# Noise-induced switching near a Duffing fold

## 1. Premises and conventions

One vibration mode of a beam, with modal displacement $x(t)$ and effective mass $m$, obeys

$$\ddot x+\Gamma\dot x+\omega_0^2x+\beta x^3=\frac{F}{m}\cos\omega t+\frac{\xi_T(t)}{m},\qquad \beta>0 .$$

- The thermal force is classical, Gaussian and white. The fluctuation–dissipation theorem for the friction force $-m\Gamma\dot x$ gives $\langle\xi_T(t)\xi_T(t')\rangle=2m\Gamma k_BT\,\delta(t-t')$.
- Damping, detuning and the nonlinear frequency shift are small compared with $\omega$, so the envelope changes little in one period.
- The drive lies a small fraction $\varepsilon$ below the value at which the low-amplitude state disappears.
- Noise is weak: the activation barrier is large compared with the noise intensity.
- The switching rate is defined as the inverse mean first-passage time out of the low-amplitude state. Returns therefore do not enter.

**Goal.** Reduce the mode to $\dot q=\mu-q^2+\text{noise}$, find $\mu$ and the noise intensity $D$ from the beam parameters, and derive the rate.

## 2. Envelope equation

Define a complex envelope $A$ by

$$x=\tfrac12\left(Ae^{i\omega t}+\text{c.c.}\right),\qquad \dot x=\tfrac{i\omega}{2}\left(Ae^{i\omega t}-\text{c.c.}\right).$$

Consistency of the two definitions requires $\dot Ae^{i\omega t}+\text{c.c.}=0$. Hence $\ddot x=i\omega\dot Ae^{i\omega t}-\omega^2x$.

Insert this in the equation of motion, multiply by $e^{-i\omega t}/(i\omega)$ and average over one period. The averages are

- $x\,e^{-i\omega t}\to A/2$,
- $\dot x\,e^{-i\omega t}\to i\omega A/2$,
- $x^3e^{-i\omega t}\to\tfrac38|A|^2A$,
- $\cos\omega t\;e^{-i\omega t}\to\tfrac12$.

The result is

$$\dot A=-\frac{\Gamma}{2}A-i\frac{\omega^2-\omega_0^2}{2\omega}A+\frac{3i\beta}{8\omega}|A|^2A-\frac{iF}{2m\omega}+\frac{e^{-i\omega t}\xi_T}{i\omega m}.$$

Scale with

$$\tau=\frac{\Gamma t}{2},\quad A=a_su,\quad a_s^2=\frac{4\omega\Gamma}{3\beta},\quad \Omega=\frac{\omega^2-\omega_0^2}{\omega\Gamma},\quad f=\frac{F}{m\omega\Gamma a_s}.$$

Then, with a prime for $d/d\tau$,

$$u'=-(1+i\Omega)u+i|u|^2u-if+\zeta .\tag{1}$$

**Noise strength.** Let $\eta=e^{-i\omega t}\xi_T/(i\omega m)$.

- $\langle\eta\eta^*\rangle=2\Gamma k_BT/(m\omega^2)\,\delta(t-t')$.
- $\langle\eta\eta\rangle$ carries $e^{-2i\omega t}$ and averages to zero.
- So the real and imaginary parts are independent, each with half of the first strength.
- Scaling multiplies $\eta$ by $2/(\Gamma a_s)$, and $\delta(t-t')=\tfrac{\Gamma}{2}\delta(\tau-\tau')$.

Each part of $\zeta$ therefore has correlation $2\mathcal D\,\delta(\tau-\tau')$ with

$$\mathcal D=\frac{k_BT}{m\omega^2a_s^2}.\tag{2}$$

Check: without drive and nonlinearity, each part of $u$ has variance $2\mathcal D\int_0^\infty e^{-2s}ds=\mathcal D$. Then $m\omega^2\langle x^2\rangle=m\omega^2a_s^2\mathcal D=k_BT$, as equipartition demands.

## 3. The fold

Set $u'=0$ and $\zeta=0$ in (1), with $n=|u|^2$:

$$if=-u\,[1+i(\Omega-n)]\quad\Rightarrow\quad f^2=g(n)=n\,[1+(\Omega-n)^2].$$

Steady states merge where $g'(n)=1+(\Omega-n)(\Omega-3n)=0$. Write $\Delta=\Omega-n$ at the fold. The condition reads $3n-\Omega=1/\Delta$, and together with $\Omega=n+\Delta$ it gives

$$n=\frac{1+\Delta^2}{2\Delta},\qquad \Omega=\frac{1+3\Delta^2}{2\Delta},\qquad f_c=\frac{1+\Delta^2}{\sqrt{2\Delta}} .$$

The second relation is $3\Delta^2-2\Omega\Delta+1=0$. It has two distinct positive roots for $\Omega>\sqrt3$. The low-amplitude branch starts at $n=0$ and ends at the first maximum of $g$, which has the smaller $n$ and hence the larger root:

$$\Delta=\frac{\Omega+\sqrt{\Omega^2-3}}{3}.\tag{3}$$

The product of the roots is $1/3$, so the larger one obeys $3\Delta^2>1$.

## 4. Reduction to one slow variable

Rotate the phase of $u$ by a constant so that the fold state is real and equal to $r=\sqrt n$. The noise is isotropic and keeps its correlation. Put $u=r+X+iY$ in the rotated frame and $f=f_c(1-\varepsilon)$. The rotated drive term is $(1-\varepsilon)\,r(1+i\Delta)$, because it must balance the other terms at $\varepsilon=0$.

Expansion of $i|u|^2u$ to second order gives

$$X'=-X+\Delta Y-2rXY-\varepsilon r+\zeta_1,$$
$$Y'=\frac{X}{\Delta}-Y+r(3X^2+Y^2)-\varepsilon r\Delta+\zeta_2 .$$

The linear part has two eigenvectors:

- $(\Delta,1)$ with eigenvalue $0$: slow,
- $(-\Delta,1)$ with eigenvalue $-2$: fast and stable.

Write $(X,Y)=z(\Delta,1)+h(-\Delta,1)$. Then $z=(X+\Delta Y)/(2\Delta)$. Apply this combination to the two equations and keep the terms without $h$:

$$z'=-\varepsilon\frac{r(1+\Delta^2)}{2\Delta}+bz^2+\frac{\zeta_1+\Delta\zeta_2}{2\Delta},\qquad b=\frac r2(3\Delta^2-1)>0 .$$

The quadratic coefficient follows from $[-2r\Delta+\Delta r(3\Delta^2+1)]/(2\Delta)$.

**Why $h$ drops out.** Take $\varepsilon\to0$ with $\mathcal D/\varepsilon^{3/2}$ fixed.

- Balance of drift terms gives $z=O(\varepsilon^{1/2})$; the kept drift is $O(\varepsilon)$.
- The fast mode has a forced part $O(\varepsilon)$ and a fluctuating part $O(\mathcal D^{1/2})=O(\varepsilon^{3/4})$.
- Dropped terms are $zh=O(\varepsilon^{5/4})$, $h^2=O(\varepsilon^{3/2})$ and $z^3=O(\varepsilon^{3/2})$. Their ratio to the kept drift tends to zero.

**Normal form.** Set $q=-bz$:

$$q'=\mu-q^2+\xi(\tau),\qquad \langle\xi(\tau)\xi(\tau')\rangle=2D\,\delta(\tau-\tau').\tag{4}$$

The drift constant is $\mu=b\,\varepsilon r(1+\Delta^2)/(2\Delta)$. The noise intensity is $D=b^2\mathcal D(1+\Delta^2)/(4\Delta^2)$. With $r^2=n=(1+\Delta^2)/(2\Delta)$,

$$\mu=\varepsilon\,\frac{(1+\Delta^2)^2(3\Delta^2-1)}{8\Delta^2},\qquad D=\mathcal D\,\frac{(1+\Delta^2)^2(3\Delta^2-1)^2}{32\Delta^3}.\tag{5}$$

So $\mu$ is proportional to the distance from the fold, while $D$ does not depend on it.

## 5. Mean escape time

Equation (4) is overdamped motion in the potential

$$U(q)=\frac{q^3}{3}-\mu q .$$

It has a minimum at $q=\sqrt\mu$ (the occupied state) and a maximum at $q=-\sqrt\mu$ (the saddle). The barrier is

$$\Delta U=U(-\sqrt\mu)-U(\sqrt\mu)=\tfrac43\mu^{3/2}.$$

Escape means passage to $q\to-\infty$. In units of $\sqrt\mu$, the region where (4) holds grows without bound as $\varepsilon\to0$, which justifies this end point.

The mean first-passage time $\mathcal T(q)$ from a start at $q$ obeys the backward Kolmogorov equation

$$D\,\mathcal T''-U'\,\mathcal T'=-1,\qquad \mathcal T(-\infty)=0 ,$$

where primes now denote $d/dq$. The drift $-q^2$ brings the variable back from $+\infty$ in finite time, so $\mathcal T$ stays bounded there. This excludes the homogeneous solution $\mathcal T'\propto e^{U/D}$, and

$$\mathcal T(q)=\frac1D\int_{-\infty}^{q}dx\,e^{U(x)/D}\int_x^\infty dy\,e^{-U(y)/D}.$$

Differentiating twice confirms the equation.

**Start at $+\infty$.** Substitute $s=(x+y)/2$ and $v=y-x>0$, with unit Jacobian:

$$U(y)-U(x)=s^2v+\frac{v^3}{12}-\mu v .$$

The integral over $s$ is Gaussian and equals $\sqrt{\pi D/v}$. Hence

$$\mathcal T_\infty=\sqrt{\frac{\pi}{D}}\int_0^\infty\frac{dv}{\sqrt v}\,\exp\!\left[\frac{\mu v-v^3/12}{D}\right].$$

With $v=\sqrt\mu\,p^2$ and $\kappa=\mu^{3/2}/D$,

$$\sqrt\mu\;\mathcal T_\infty=2\sqrt{\pi\kappa}\int_0^\infty e^{\kappa\varphi(p)}\,dp,\qquad \varphi(p)=p^2-\frac{p^6}{12}.\tag{6}$$

**Start at the minimum.** The difference $\mathcal T_\infty-\mathcal T(\sqrt\mu)$ is the part of the double integral with $x>\sqrt\mu$. Put $x=\sqrt\mu+k$ and $y=x+v$. Then

$$U(y)-U(x)=v(x^2-\mu)+xv^2+\frac{v^3}{3}\;\ge\; vk^2+\sqrt\mu\,v^2 .$$

Integrating over $k$ and then $v$ gives the bound

$$\sqrt\mu\,[\mathcal T_\infty-\mathcal T(\sqrt\mu)]\le\frac{\sqrt\pi\,\Gamma_E(1/4)}{4}\,\kappa^{1/4},$$

where $\Gamma_E$ is Euler's gamma function. This is algebraic in $\kappa$. The next step shows that $\sqrt\mu\,\mathcal T_\infty$ grows exponentially, so both starts give the same leading escape time.

## 6. Weak-noise rate

Let $\kappa\to\infty$ in (6) and use Laplace's method.

- $\varphi'(p)=2p-p^5/2=0$ at $p^2=2$, the maximum on $p>0$.
- There $\varphi=2-\tfrac{8}{12}=\tfrac43$.
- There $\varphi''=2-\tfrac52p^4=-8$.

The integral tends to $e^{4\kappa/3}\sqrt{2\pi/(8\kappa)}$, so $\sqrt\mu\,\mathcal T_\infty\to\pi e^{4\kappa/3}$. The rate per unit $\tau$ is

$$\boxed{\;\frac1{\mathcal T}\simeq\frac{\sqrt\mu}{\pi}\exp\!\left[-\frac{4\mu^{3/2}}{3D}\right]\;}$$

In laboratory time, $t=2\tau/\Gamma$ gives

$$W=\frac{\Gamma\sqrt\mu}{2\pi}\,e^{-B},\qquad B=\frac{4\mu^{3/2}}{3D}.$$

Insert (5):

$$B=\frac{4\sqrt2}{3}\,\frac{1+\Delta^2}{\sqrt{3\Delta^2-1}}\;\frac{\varepsilon^{3/2}}{\mathcal D}.\tag{7}$$

The barrier scales as the $3/2$ power of the distance to the fold, and the prefactor as the $1/2$ power.

## 7. Illustration: model of an aluminium nitride nanobeam

Temperature: 300 K. Scaled detuning: $\Omega=$ 3. The mode parameters are assumed, so the results belong to the model:

- effective mass $m=$ 10⁻¹⁵ kg,
- natural frequency $\omega_0/2\pi=$ 20 MHz,
- quality factor $\omega_0/\Gamma=$ 1000,
- cubic coefficient $\beta=$ 4 × 10²⁹ m$^{-2}$ s$^{-2}$.

**Scales.**

- Damping rate: $\Gamma=$ 1.26 × 10⁵ s$^{-1}$, with $\Gamma/\omega=$ 9.99 × 10⁻⁴.
- Amplitude unit: $a_s=$ 7.26 nm.
- Scaled thermal noise from (2): $\mathcal D=$ 4.96 × 10⁻⁶.

**Fold.**

- Equation (3) gives $\Delta=$ 1.82 and $n=$ 1.18.
- The force amplitude at the fold is $F_c=m\omega\Gamma a_sf_c=$ 2.59 × 10⁻¹⁰ N.
- Equation (5) gives $\mu/\varepsilon=$ 6.23 and $D=$ 3.79 × 10⁻⁵.

**Rates at two distances below the fold.** The last column uses integral (6) without Laplace's method.

| $\varepsilon$ (%) | $\mu$ | $B$ | $W$ (s$^{-1}$) | $1/W$ (s) | $\Gamma/(2\mathcal T_\infty)$ (s$^{-1}$) |
|---|---|---|---|---|---|
| 0.06 | 0.00374 | 8.05 | 0.389 | 2.57 | 0.374 |
| 0.09 | 0.00561 | 14.8 | 5.64 × 10⁻⁴ | 1770 | 5.52 × 10⁻⁴ |

Moving the drive from the first distance to the second multiplies $\varepsilon$ by 1.50 and the exponent $B$ by 1.84. The switching rate falls by a factor of 691.

How close to the fold does the weak-noise rate remain reliable? The figure compares $W$ with the rate $\Gamma/(2\mathcal T_\infty)$ from integral (6) as $\varepsilon$ varies, for the model beam at 300 K and $\Omega=$ 3. The curves nearly coincide along the steep fall at larger $\varepsilon$, but close to the fold $W$ passes through a maximum and drops towards the fold, while the rate from the integral keeps rising.

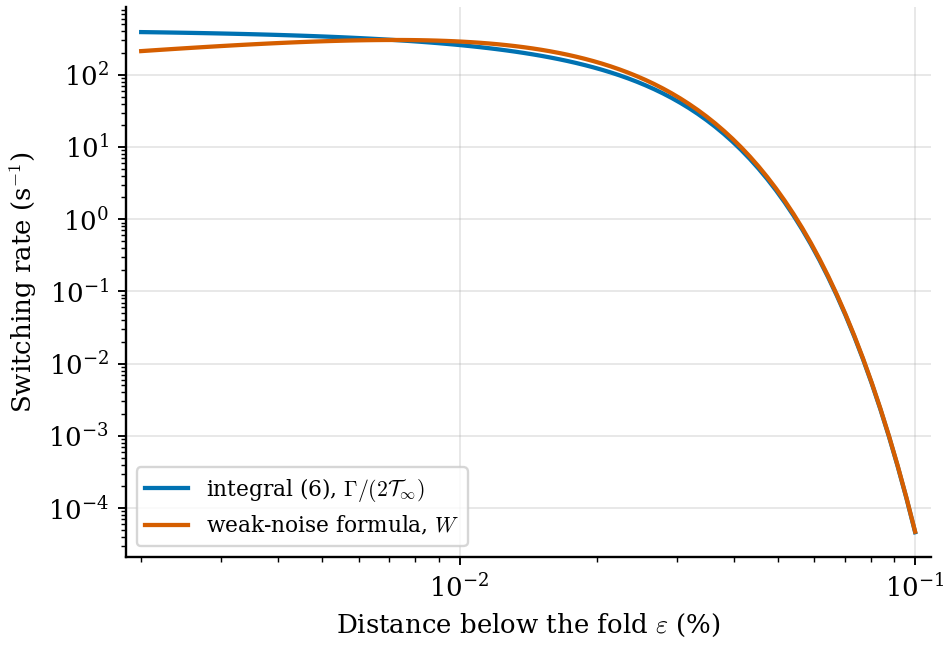

